# Does the current have to be quadratic? Tilt invariance for an exclusion channel

I take a one-dimensional channel of hopping carriers, map it to a height, and drop one assumption of the KPZ exponent argument: that the current is a quadratic function of density. The exponent $\alpha$ survives. The relation $\alpha+z=2$ loses its symmetry, and I want the size of the damage.

## Conventions

Lengths are counted in lattice sites. A height $h(x,t)$ obeys

$$\partial_t h=\nu h''+\frac{\lambda}{2}(h')^2+\eta,\qquad \langle\eta(x,t)\eta(x',t')\rangle=2D\,\delta(x-x')\,\delta(t-t').$$

Primes on $h$ are $x$-derivatives. The coefficients $\nu$ and $D$ stay constant throughout.

For the channel, let $\rho$ be the mean number of carriers per site, $\rho+\phi$ the local density, and $J$ the stationary particle current. I set $h'=-\phi$ and $\partial_t h$ equal to the local current, which reproduces $\partial_t\phi+\partial_x J=0$. Expanding $J(\rho-h')$ gives a constant and a linear term, removed by a uniform growth and a moving frame, and then

$$\lambda=J''(\rho),\qquad \kappa=-J'''(\rho),$$

where $\kappa$ multiplies $(h')^3/6$. Primes on $J$ are density derivatives. The assumption under study is $\kappa=0$.

## Where the assumption enters

With $\kappa=0$, let $h$ be a solution and define

$$g(x,t)=h(x+\lambda\varepsilon t,t)+\varepsilon x+\frac{\lambda\varepsilon^2}{2}t .$$

Then $g$ solves the same equation with noise $\eta(x+\lambda\varepsilon t,t)$. The factor $\delta(t-t')$ makes both arguments of the correlator shift equally, so the noise statistics are unchanged.

Now I rescale $x=bx'$, $t=b^zt'$, $h=b^\alpha h'_{\rm s}$, where $h'_{\rm s}$ is the rescaled height. A tilt becomes $\varepsilon=b^{\alpha-1}\varepsilon'$, and the pattern shift $\lambda\varepsilon t$ becomes $b^{\alpha+z-2}\lambda\varepsilon't'$ in the new length unit. The same $\lambda$ fixes the shift and the nonlinearity, so coarse-graining adds no further factor:

$$\lambda'=b^{\alpha+z-2}\lambda .$$

Scale-invariant statistics with finite $\lambda\neq0$ require $\alpha+z=2$.

With $\kappa\neq0$ I repeat the tilt, using

$$g=h(x+V_\varepsilon t,t)+\varepsilon x+C_\varepsilon t,\quad V_\varepsilon=\lambda\varepsilon-\frac{\kappa\varepsilon^2}{2},\quad C_\varepsilon=\frac{\lambda\varepsilon^2}{2}-\frac{\kappa\varepsilon^3}{3}.$$

These choices cancel the linear and constant terms. What remains is the same equation with

$$\lambda\to\lambda-\kappa\varepsilon,\qquad \kappa\to\kappa .$$

So a tilt changes the coupling. This is the step that fails.

## What survives: the stationary measure

I need to know whether $\alpha$ is also damaged. I put the equation on a ring with slopes $u_i=h_i-h_{i-1}$:

$$\dot h_i=\nu(u_{i+1}-u_i)+w(u_i,u_{i+1})+\eta_i,$$

$$w(a,b)=\frac{\lambda}{6}(a^2+ab+b^2)+\frac{\kappa}{24}(a^3+a^2b+ab^2+b^3),$$

with $\langle\eta_i(t)\eta_j(t')\rangle=2D\delta_{ij}\delta(t-t')$. For equal slopes $w$ reduces to $\lambda a^2/2+\kappa a^3/6$.

The trial measure is $P\propto\exp[-(\nu/2D)\sum_iu_i^2]$. The linear drift and the noise balance in it, because the drift is $-\nu\,\partial/\partial h_i$ of $\frac12\sum_j u_j^2$. The nonlinear drift must satisfy $\sum_i\partial(w_iP)/\partial h_i=0$, with $w_i=w(u_i,u_{i+1})$. Two identities settle it:

$$(b-a)\,w(a,b)=G(b)-G(a),\qquad G(u)=\frac{\lambda u^3}{6}+\frac{\kappa u^4}{24},$$

$$(\partial_a-\partial_b)w=\frac{\lambda}{6}(a-b)+\frac{\kappa}{12}(a^2-b^2).$$

Both right-hand sides telescope to zero around the ring. The measure is therefore stationary for every $\lambda$ and every $\kappa$. On a long ring the slopes are independent with variance $A=D/\nu$, so

$$\langle[h(x+r)-h(x)]^2\rangle=A\,r,\qquad \alpha=\tfrac12 .$$

With $\kappa=0$ the tilt relation then gives $z=3/2$ and $\beta=\alpha/z=1/3$. With $\kappa\neq0$ the correction has to sit in $z$.

## The first correction

I average over a block of $\ell$ sites with mean slope $s$. Its variance is $\sigma^2=A/\ell$. Given $s$, two neighbouring slopes inside the block are Gaussian with mean $s$, variance $A(1-1/\ell)$ and covariance $-A/\ell$. Averaging $w$ over them gives

$$F_\ell(s)=\frac{\lambda}{2}s^2+\frac{\kappa}{6}s^3+\frac{A}{6}\left(2-\frac3\ell\right)(\lambda+\kappa s).$$

The quadratic and cubic coefficients are unchanged by this static average. The extra terms are a constant velocity and a drift.

Next I remove from $F_\ell$ its mean and its projection on $s$, which describes translation of the pattern. With $s=\sigma y$ and $y$ a standard normal variable, the remainder is

$$\frac{\lambda\sigma^2}{2}(y^2-1)+\frac{\kappa\sigma^3}{6}(y^3-3y).$$

The two polynomials are orthogonal, with variances 2 and 6. The cross term vanishes, so the variance has no term linear in $\kappa$:

$$\frac{\lambda^2\sigma^4}{2}(1+\delta),\qquad \boxed{\delta=\frac{\kappa^2A}{3\lambda^2\ell}}$$

To turn this into an exponent I need a closure. Velocity differences between neighbouring blocks change a slope at a rate of order velocity over $\ell$. I therefore define the nonlinear rate as the root-mean-square remainder divided by $\ell\sigma$:

$$\Gamma(\ell)=|\lambda|\sqrt{\frac{A(1+\delta)}{2}}\;\ell^{-3/2}.$$

The local exponent follows by differentiation, with $\delta\propto1/\ell$:

$$z_\ell=-\frac{d\ln\Gamma}{d\ln\ell}=\frac32+\frac{\delta}{2(1+\delta)}=\frac32+\frac{\kappa^2A}{6\lambda^2\ell}+O(\ell^{-2}).$$

Since the width of a block grows as $\ell^{1/2}$, taking $1/\Gamma$ as the time gives

$$\beta_\ell=\frac{1}{2z_\ell}=\frac13-\frac{\delta}{9}+O(\delta^2).$$

I check the two ends. For $\ell\to\infty$ at $\lambda\neq0$, $\delta\to0$ and $z_\ell\to3/2$. For $\lambda\to0$ at fixed $\ell$, $\delta\to\infty$ and $z_\ell\to2$. Direct rescaling of the cubic term agrees: its coefficient picks up $b^{2\alpha+z-3}$, which is $b^{-1/2}$ at the KPZ exponents and is constant at $\alpha=1/2$, $z=2$.

The local exponent passes halfway between its two limits at $\delta=1$, where the quadratic and cubic terms contribute equally to the variance. The figure shows $z_\ell$ from the closure against $\delta=\kappa^2A/(3\lambda^2\ell)$, the only combination of $\lambda$, $\kappa$, $A$ and $\ell$ that enters. At fixed nonzero $\lambda$ and $\kappa$, a growing block moves the system to the left, towards $z=3/2$.

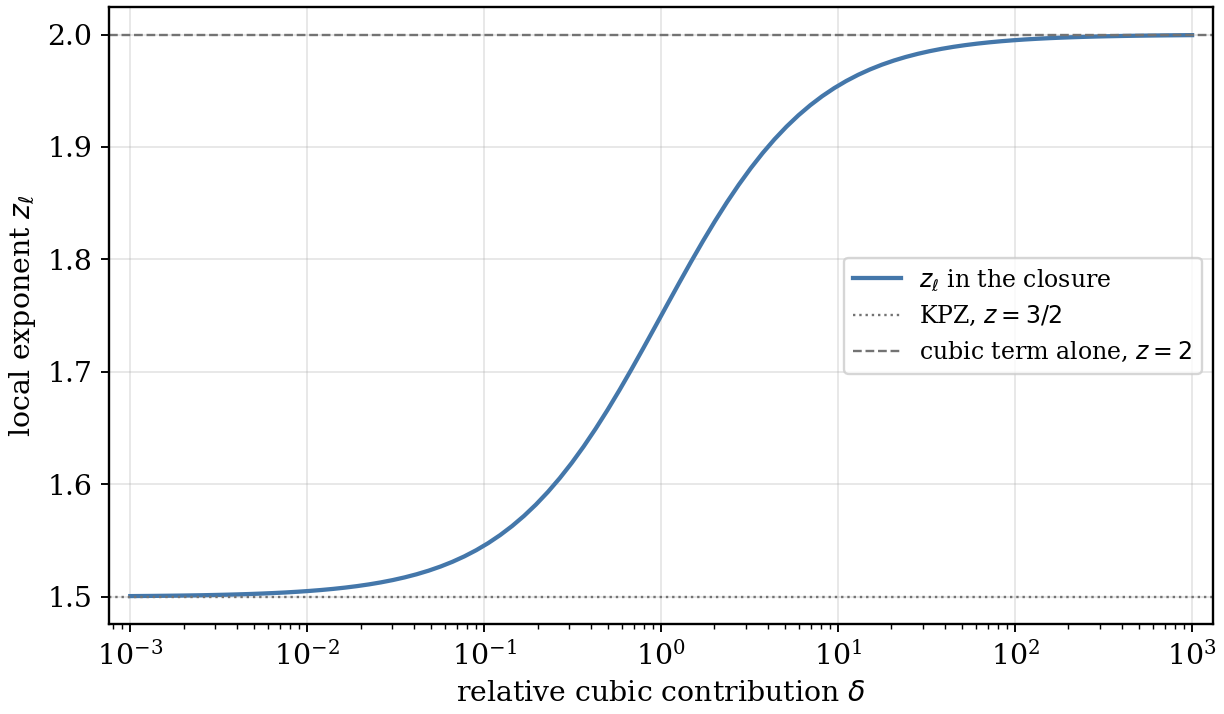

The correction concerns the nonlinear rate in this closure. The diffusive rate from $\nu$ is a separate contribution.

## The channel

**Carriers that block one site.** Carriers hop right at rate $p$ and left at rate $q$ onto empty sites. On a ring every allowed configuration with a fixed carrier number is equally likely in the stationary state. On a long ring this gives $J=(p-q)\rho(1-\rho)$, hence $J'''=0$ and $\kappa=0$. The correction computed here vanishes for this channel.

**Carriers that block two sites.** I now assume that each carrier occupies its own site and the next one, as a model of short-range repulsion. Hops exchange a carrier with an adjacent vacancy. The number of carrier-vacancy adjacencies equals the number of vacancy-carrier adjacencies on a ring, so the total rate into each configuration equals the total rate out. The uniform measure is again stationary.

For $M$ carriers on $N$ sites there are $N-M$ objects, counting carriers and vacancies. Marking one object and placing it on the ring gives the number of configurations

$$Z=\frac{N}{N-M}\binom{N-M}{M}.$$

Fixing a carrier followed by a vacancy leaves $\binom{N-M-2}{M-1}$ arrangements. The ratio gives

$$\frac{J}{p-q}=\frac{M(N-2M)}{N(N-M-1)}\;\longrightarrow\;\frac{\rho(1-2\rho)}{1-\rho}=1+2\rho-\frac{1}{1-\rho},$$

for $N\to\infty$ at fixed $\rho=M/N<1/2$. Differentiating,

$$\lambda=-\frac{2(p-q)}{(1-\rho)^3},\qquad \kappa=\frac{6(p-q)}{(1-\rho)^4},\qquad \frac{\kappa}{\lambda}=-\frac{3}{1-\rho}.$$

For $p\neq q$, $\lambda$ has no zero in this density range.

The slope variance comes from counting. Per site, $\ln Z$ tends to

$$S(\rho)=(1-\rho)\ln(1-\rho)-\rho\ln\rho-(1-2\rho)\ln(1-2\rho),$$

and the curvature of the block-density distribution gives

$$A=-\frac{1}{S''(\rho)}=\rho(1-\rho)(1-2\rho).$$

Inserting everything, I find that the correction is proportional to the current itself:

$$\boxed{\delta=\frac{3}{\ell}\,\frac{\rho(1-2\rho)}{1-\rho}=\frac{3J}{(p-q)\,\ell}}$$

It is largest at the density of maximum current, $\rho=1-1/\sqrt2$, where $\delta=3(3-2\sqrt2)/\ell$.

## Numbers

I take a density of 0.25 carriers per site, a temperature of 300 K and a voltage drop of 0.05 V per hop. The assumed site spacing is 1 nm and the assumed forward rate is 10⁹ s$^{-1}$. For carriers of charge magnitude $e$ driven to the right, local detailed balance sets $q=p\,e^{-eU/k_BT}$. The model current is then $eJ=$ 2.28 × 10⁻¹¹ A.

The second column below is the root-mean-square relative change of $\lambda$ caused by the block's own slope, $|\kappa|\sigma/|\lambda|=\sqrt{3\delta}$, linearised in the slope.

| Block $\ell$ (sites) | $\sqrt{3\delta}$ | $\delta$ | $z_\ell-3/2$ | $1/3-\beta_\ell$ |
|---|---|---|---|---|
| 10 | 0.387 | 0.0500 | 0.0238 | 0.00521 |
| 100 | 0.122 | 0.00500 | 0.00249 | 5.52 × 10⁻⁴ |
| 1000 | 0.0387 | 5.00 × 10⁻⁴ | 2.50 × 10⁻⁴ | 5.55 × 10⁻⁵ |

The coupling wanders by an amount of order $\ell^{-1/2}$, while the exponent moves at order $\ell^{-1}$, because positive and negative slopes cancel in the cross term. On the middle row the block is 100 nm long and its nonlinear rate is 8.80 × 10⁵ s$^{-1}$. The cubic term raises that rate by 0.250 percent.

The last three columns belong to the Gaussian height model with $\lambda$, $\kappa$ and $A$ matched to the channel. In the carrier gas itself, block skewness scales as $\ell^{-1/2}$. Multiplied by $\kappa\sigma/\lambda$, it enters the flux variance at order $\ell^{-1}$, the same order as $\delta$. A complete $1/\ell$ coefficient for the gas would need that term and the others of its order. The $\delta$ above isolates the part due to broken tilt invariance in the height equation.

My conclusion for the notebook: a quadratic current is needed for the tilt symmetry, and $\alpha=1/2$ does not depend on it. Within the closure, a cubic current shifts $z$ by $\delta/2$ to first order, and the shift dies out as $1/\ell$ as long as $\lambda\neq0$.